\section*{Layer lines and the blind region in the rotation method}

A crystal that turns about a lattice row held normal to a monochromatic beam sends its diffracted beams along a set of cones, which a cylindrical film records as layer lines. Some reciprocal-lattice points meet the diffraction condition at no angle of the turn, and these make up the blind region. Both results follow from the premises below and hold within them.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The crystal is a rigid, perfect lattice with primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$. Scattering is single and elastic, refraction is left out, and reciprocal-lattice points have no width.
\item The incident beam is a plane wave of one wavelength $\lambda$, travelling along the unit vector $\mathbf s_0$.
\item The crystal makes a full turn about an axis that is parallel to a lattice row and normal to the beam. The shortest lattice vector along this row is $\mathbf t$, and its length $t$ is the period of the row.
\item The film is a cylinder of radius $R$, coaxial with the rotation and tall enough to receive every cone considered. The illuminated part of the crystal is treated as a point on the axis.
\end{enumerate}

We use a right-handed orthonormal laboratory frame with $\mathbf e_1=\mathbf s_0$ and $\mathbf e_3=\mathbf t/t$. The reciprocal basis is defined without a factor $2\pi$, by $\mathbf a_i\cdot\mathbf b_j=\delta_{ij}$. A reciprocal-lattice vector is
\begin{equation}
\mathbf g=h\,\mathbf b_1+k\,\mathbf b_2+l\,\mathbf b_3 ,
\label{eq:g}
\end{equation}
with integers $h,k,l$, and its spacing is $d=1/|\mathbf g|$. The origin $\mathbf g=0$ belongs to the undeflected beam and is not counted as a reflection. The treatment is geometric: a point counts as accessible if it meets the diffraction condition, whatever its structure factor.

\subsection*{Step 1: the Ewald sphere}

Let $\mathbf s$ be the unit vector along a scattered beam. Because the scattering is elastic, this beam also has wavelength $\lambda$. The waves scattered by two cells separated by a lattice vector $\mathbf T$ then differ in phase by $2\pi(\mathbf s-\mathbf s_0)\cdot\mathbf T/\lambda$. All cells scatter in phase when $(\mathbf s-\mathbf s_0)/\lambda$ has an integer scalar product with each $\mathbf a_i$, which means that it has the form \eqref{eq:g}. This is the Laue condition,
\begin{equation}
\mathbf s-\mathbf s_0=\mathbf p ,\qquad \mathbf p\equiv\lambda\,\mathbf g .
\label{eq:laue}
\end{equation}
From here on we work with the dimensionless vector $\mathbf p$ and write $\rho=|\mathbf p|$.

Since $\mathbf s$ is a unit vector, a point $\mathbf p$ reflects when $|\mathbf p+\mathbf s_0|=1$. It must therefore lie on the Ewald sphere, which has unit radius, is centred at $-\mathbf s_0$ and passes through the origin. Squaring gives the equivalent condition
\begin{equation}
2\,\mathbf s_0\cdot\mathbf p+\rho^2=0 .
\label{eq:ewald}
\end{equation}

Let $2\theta$ be the angle between $\mathbf s$ and $\mathbf s_0$. The square of \eqref{eq:laue} is $\rho^2=2-2\cos2\theta=4\sin^2\theta$, so
\begin{equation}
\rho=2\sin\theta ,
\label{eq:bragg}
\end{equation}
which is Bragg's law $\lambda=2d\sin\theta$. We use \eqref{eq:bragg} to assign a Bragg angle $0<\theta\le\pi/2$ to every point with $0<\rho\le2$, whether or not the rotation brings it to the Ewald sphere. The points of one Bragg angle lie on a spherical shell about the origin. Points with $\rho>2$ reflect in no orientation, because the difference of two unit vectors is at most 2 in length.

\subsection*{Step 2: reciprocal layers and cones}

Write $\mathbf t=u\,\mathbf a_1+v\,\mathbf a_2+w\,\mathbf a_3$. The integers $u,v,w$ have no common factor, since otherwise a shorter lattice vector would lie along the row. The definition of the reciprocal basis gives
\begin{equation}
\mathbf g\cdot\mathbf t=hu+kv+lw\equiv n ,
\label{eq:n}
\end{equation}
which is an integer. By B\'ezout's identity for coprime integers, every integer $n$ occurs for some $h,k,l$. The reciprocal lattice thus falls into equally spaced plane layers normal to the axis. Dividing \eqref{eq:n} by $t$ and multiplying by $\lambda$ gives the height of layer $n$,
\begin{equation}
\zeta\equiv\mathbf p\cdot\mathbf e_3=\frac{n\lambda}{t}.
\label{eq:zeta}
\end{equation}
Rotation about $\mathbf e_3$ leaves this height unchanged, so each point stays in its layer throughout the turn.

Let $\nu$ be the elevation of a diffracted beam above the plane through the crystal normal to the axis, so that $\mathbf s\cdot\mathbf e_3=\sin\nu$ with $|\nu|\le\pi/2$. By premise 3, $\mathbf s_0\cdot\mathbf e_3=0$. The axial component of \eqref{eq:laue} is therefore
\begin{equation}
\sin\nu_n=\frac{n\lambda}{t}.
\label{eq:layer}
\end{equation}
All beams from layer $n$ share this elevation. They lie on a cone about the axis whose generators make the angle $\pi/2-\nu_n$ with $\mathbf e_3$; for $n=0$ the cone opens into a plane. Equation \eqref{eq:layer} has no solution for $|n|>t/\lambda$, and for $|n|=t/\lambda$ the beam runs along the axis and misses the film. The cones that reach the film are those with $|n|<t/\lambda$.

\subsection*{Step 3: layer lines on the film}

A beam of elevation $\nu_n$ moves away from the axis by $\cos\nu_n$ per unit path length. It reaches the film after a path $R/\cos\nu_n$, during which it rises by $\sin\nu_n$ per unit length. Its height above the plane $n=0$ is
\begin{equation}
y_n=R\tan\nu_n=\frac{R\,n\lambda}{\sqrt{t^2-n^2\lambda^2}} .
\label{eq:height}
\end{equation}
The height does not depend on the direction of the beam around the axis. The spots of one layer therefore lie on a circle of the cylinder, which becomes a straight line when the film is unrolled. This is the layer line. Since $y_{-n}=-y_n$, the lines are placed symmetrically about the zero line.

For $n>0$, inserting $\sin\nu_n=y_n/\sqrt{R^2+y_n^2}$ into \eqref{eq:layer} gives
\begin{equation}
t=n\lambda\sqrt{1+\frac{R^2}{y_n^2}} .
\label{eq:period}
\end{equation}
The period of the row thus follows from the height and number of one line, without indexing its individual spots.

\subsection*{Step 4: which points reach the sphere}

Describe a point by its distance $\xi$ from the axis, its height $\zeta$ and its azimuth $\varphi$ measured from $\mathbf e_1$:
\begin{equation}
\mathbf p=\xi\cos\varphi\,\mathbf e_1+\xi\sin\varphi\,\mathbf e_2+\zeta\,\mathbf e_3 ,
\qquad \rho^2=\xi^2+\zeta^2 .
\end{equation}
During a full turn $\xi$ and $\zeta$ are fixed and $\varphi$ takes every value. Condition \eqref{eq:ewald} becomes
\begin{equation}
2\xi\cos\varphi+\rho^2=0 .
\label{eq:phi}
\end{equation}
The left side sweeps the interval from $\rho^2-2\xi$ to $\rho^2+2\xi$. The upper end is positive, so a solution exists when the lower end is zero or negative, and none exists otherwise:
\begin{equation}
\text{accessible: } 2\xi\ge\rho^2 ,\qquad \text{blind: } 2\xi<\rho^2 .
\label{eq:criterion}
\end{equation}
For $2\xi>\rho^2$ the point crosses the sphere twice per turn, at the two azimuths with $\cos\varphi=-\rho^2/(2\xi)$. For $2\xi=\rho^2$ it touches the sphere once, at $\varphi=\pi$. A point on the axis has $\xi=0$ and is blind.

Inserting $\rho^2=\xi^2+\zeta^2$ and completing the square turns the condition for access into
\begin{equation}
(\xi-1)^2+\zeta^2\le1 .
\label{eq:torus}
\end{equation}
This is the solid torus generated by revolving a unit disc whose centre lies at unit distance from the axis. The blind region is the part of the ball $\rho\le2$ outside this torus. In a layer that has a cone, $\zeta=\sin\nu_n$, and \eqref{eq:torus} reduces to the annulus
\begin{equation}
1-\cos\nu_n\le\xi\le1+\cos\nu_n .
\label{eq:annulus}
\end{equation}
Each such layer with $n\ne0$ therefore has a blind central disc of radius $1-\cos\nu_n$. A layer with $|\zeta|>1$ is blind as a whole, although part of it lies inside the ball when $|\zeta|<2$.

\subsection*{Step 5: the blind fraction of one shell}

Let $\chi$ be the angle between $\mathbf p$ and $\mathbf e_3$, with $0\le\chi\le\pi$, so that $\xi=\rho\sin\chi$. By \eqref{eq:criterion} a point is blind when $\sin\chi<\rho/2$. With \eqref{eq:bragg} this reads $\sin\chi<\sin\theta$, that is,
\begin{equation}
\chi<\theta\qquad\text{or}\qquad\chi>\pi-\theta .
\label{eq:caps}
\end{equation}
The blind part of the shell consists of two caps centred on the axis, each with an angular radius equal to the Bragg angle. The caps have equal areas, and they do not overlap because $\theta\le\pi/2$. Dividing their solid angle by $4\pi$ gives the blind fraction of the shell,
\begin{equation}
f(\theta)=\frac{2}{4\pi}\int_0^{2\pi}\! d\varphi\int_0^{\theta}\sin\chi\,d\chi=1-\cos\theta .
\label{eq:shell}
\end{equation}

\subsection*{Step 6: the total blind fraction}

Consider all points up to a largest Bragg angle $\theta_{\max}$. They lie in the ball of radius $\rho_{\max}=2\sin\theta_{\max}$, and their smallest allowed spacing is $d_{\min}=\lambda/\rho_{\max}$. We define the total blind fraction $B$ as the blind share of the volume of this ball. A shell has volume $4\pi\rho^2\,d\rho$, and \eqref{eq:bragg} gives $\rho^2\,d\rho=8\sin^2\theta\cos\theta\,d\theta$. Hence
\begin{equation}
B=\frac{3}{\rho_{\max}^3}\int_0^{\rho_{\max}} f\,\rho^2\,d\rho
=\frac{3}{\sin^3\theta_{\max}}\int_0^{\theta_{\max}}(1-\cos\theta)\sin^2\theta\cos\theta\,d\theta .
\label{eq:average}
\end{equation}
The first term of the integrand is the derivative of $\tfrac13\sin^3\theta$. For the second we use $\sin^2\theta\cos^2\theta=\tfrac18(1-\cos4\theta)$. The two integrals are
\begin{align}
\int_0^{\theta_{\max}}\sin^2\theta\cos\theta\,d\theta&=\frac{\sin^3\theta_{\max}}{3},\\
\int_0^{\theta_{\max}}\sin^2\theta\cos^2\theta\,d\theta&=\frac{4\theta_{\max}-\sin4\theta_{\max}}{32}.
\end{align}
Inserting their difference into \eqref{eq:average} gives, with $\theta_{\max}$ in radians,
\begin{equation}
B(\theta_{\max})=1-\frac{3\,(4\theta_{\max}-\sin4\theta_{\max})}{32\sin^3\theta_{\max}} ,
\qquad 0<\theta_{\max}\le\frac{\pi}{2}.
\label{eq:total}
\end{equation}

This volume fraction is related to a count of reflections as follows. The points $\mathbf p$ have one point per volume $\lambda^3/V$, where $V$ is the volume of the primitive cell. If $\lambda$ is reduced at fixed $\theta_{\max}$, the ball and the torus stay fixed while the mesh of points shrinks. The number of points in either the ball or its blind part, multiplied by $\lambda^3/V$, is a Riemann sum for the volume of that region. The counted blind fraction therefore tends to $B$ in this limit. At a finite wavelength the count is obtained by applying \eqref{eq:criterion} to each point.

\subsection*{Consequences}

\paragraph{The whole ball.} At $\theta_{\max}=\pi/2$, equation \eqref{eq:total} gives $B=1-3\pi/16$, or 41.1\,\%. Pappus's theorem gives the same value. The torus \eqref{eq:torus} has volume $\pi\cdot2\pi=2\pi^2$ and lies within the ball of volume $32\pi/3$, so the accessible share is $3\pi/16$.

\paragraph{Small angles.} The expansions $4\theta-\sin4\theta=\tfrac{32}{3}\theta^3\,[1-\tfrac45\theta^2+O(\theta^4)]$ and $\sin^3\theta=\theta^3\,[1-\tfrac12\theta^2+O(\theta^4)]$ give
\begin{equation}
B=\frac{3}{10}\,\theta_{\max}^2+O(\theta_{\max}^4).
\end{equation}

\paragraph{Wavelength.} By \eqref{eq:average}, $B$ is a weighted mean of the increasing function $f$, so $B<f(\theta_{\max})$. Differentiating \eqref{eq:average} gives
\begin{equation}
\frac{dB}{d\theta_{\max}}=3\cot\theta_{\max}\,\bigl[f(\theta_{\max})-B\bigr],
\end{equation}
which is positive for $0<\theta_{\max}<\pi/2$. At fixed $d_{\min}$ we have $\sin\theta_{\max}=\lambda/(2d_{\min})$, so a shorter wavelength lowers $B$.

The plot below shows the total blind fraction $B$ of \eqref{eq:total} against $\theta_{\max}$, together with its small-angle form and the blind fraction $f(\theta_{\max})$ of the outermost shell; none of these curves depends on the lattice. The shell fraction keeps rising until the shell is wholly blind at $\theta_{\max}=\pi/2$, while $B$ stays below it and levels off at 41.1\,\%. The small-angle form follows $B$ closely at first and overestimates it more and more as the angle grows.

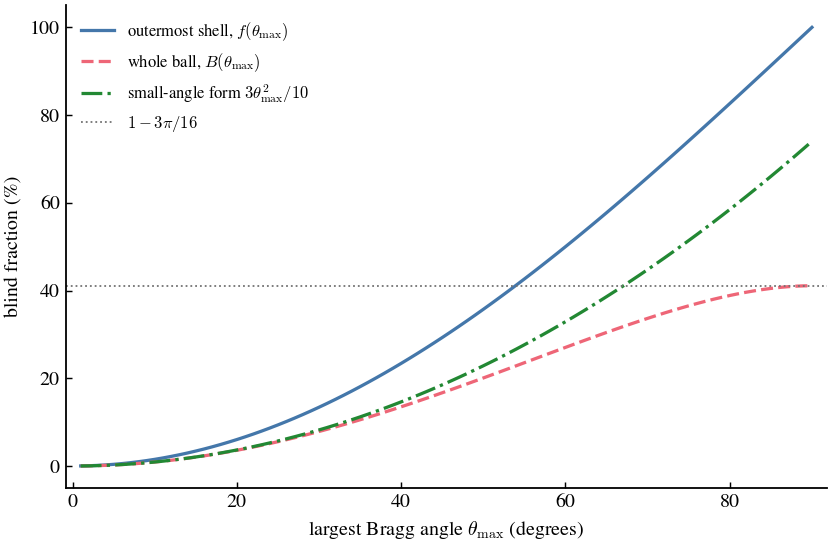

\paragraph{A second axis.} Let the crystal be turned in a second run about another row, also held normal to the beam, which makes an angle $\beta\le\pi/2$ with the first. By \eqref{eq:caps}, a point that is blind in both runs lies at an angle less than $\theta$ from each axis. The triangle inequality for angles then requires $\beta<2\theta$. Two runs with $\beta\ge2\theta_{\max}$ therefore reach every point of the ball between them.

\subsection*{Numerical illustration: a quartz needle turned about $c$}

The compiled lattice constants of $\alpha$-quartz at 298~K are $a=4.9137$~\AA{} and $c=5.4047$~\AA{} (Sutter 2016), listed for space groups 152/154, whose lattice is primitive hexagonal. We model Cu~K$\alpha$ radiation as a single line with an assumed wavelength $\lambda=1.54$~\AA, and the results below belong to that model. The camera has a diameter of 57.3~mm, so $R=28.65$~mm. Points are counted up to $\theta_{\max}=45^\circ$, which corresponds to $\rho_{\max}=1.414$ and $d_{\min}=1.09$~\AA.

The axis is the row $[001]$, so $t=c$ and $n=l$. Since $c/\lambda=3.51$, the film receives seven layer lines, $n=-3,\dots,3$. The vectors $\mathbf a_1$ and $\mathbf a_2$ have length $a$ and enclose the angle $2\pi/3$. Hence $\mathbf b_1$ and $\mathbf b_2$ are normal to the axis, have length $2/(\sqrt3\,a)$ and enclose $\pi/3$, which gives
\begin{equation}
\xi=q\sqrt{h^2+hk+k^2},\qquad q=\frac{2\lambda}{\sqrt3\,a}=0.362.
\end{equation}
The smallest values of $\xi$ in a layer are $0$ (one point), $q$ (six points) and $\sqrt3\,q=0.627$ (six points).

In the table, $\nu_n$ and $y_n$ come from \eqref{eq:layer} and \eqref{eq:height}. The last two columns give the number of points with $0<\rho\le\rho_{\max}$ in each layer and the number of these that are blind by \eqref{eq:criterion}. Layer $-n$ has the same counts as layer $n$, and layers with $|n|\ge5$ lie outside the ball.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $\zeta$ & $\nu_n$ (degrees) & $y_n$ (mm) & $1-\cos\nu_n$ & points & blind \\
\hline
0 & 0 & 0 & 0 & 0 & 54 & 0 \\
1 & 0.285 & 16.6 & 8.5 & 0.041 & 55 & 1 \\
2 & 0.570 & 34.7 & 19.9 & 0.178 & 43 & 1 \\
3 & 0.855 & 58.7 & 47.2 & 0.481 & 37 & 7 \\
4 & 1.140 & no cone & -- & -- & 19 & 19 \\
\hline
\end{tabular}
\end{center}

In layers 1 and 2 the radius of the blind disc is smaller than $q$, so the disc contains just the axial point. In layer 3 its radius lies between $q$ and $\sqrt3\,q$, so the six neighbours of the axial point are lost as well. One of them is $(h,k,l)=(1,0,3)$, with $\chi=22.9^\circ$ and $\theta=27.7^\circ$; it has $\chi<\theta$, in agreement with \eqref{eq:caps}. Layer 4 has $\zeta>1$ and is blind as a whole.

By \eqref{eq:shell}, 29.3\,\% of the outermost shell is blind, and \eqref{eq:total} gives a blind volume fraction $B=16.7\,\%$. The direct count finds 56 blind points among 362, or 15.5\,\%. The row $[100]$ is normal to $c$, so it has $\beta=\pi/2=2\theta_{\max}$, and a second run about it brings all 56 of these points to the Ewald sphere.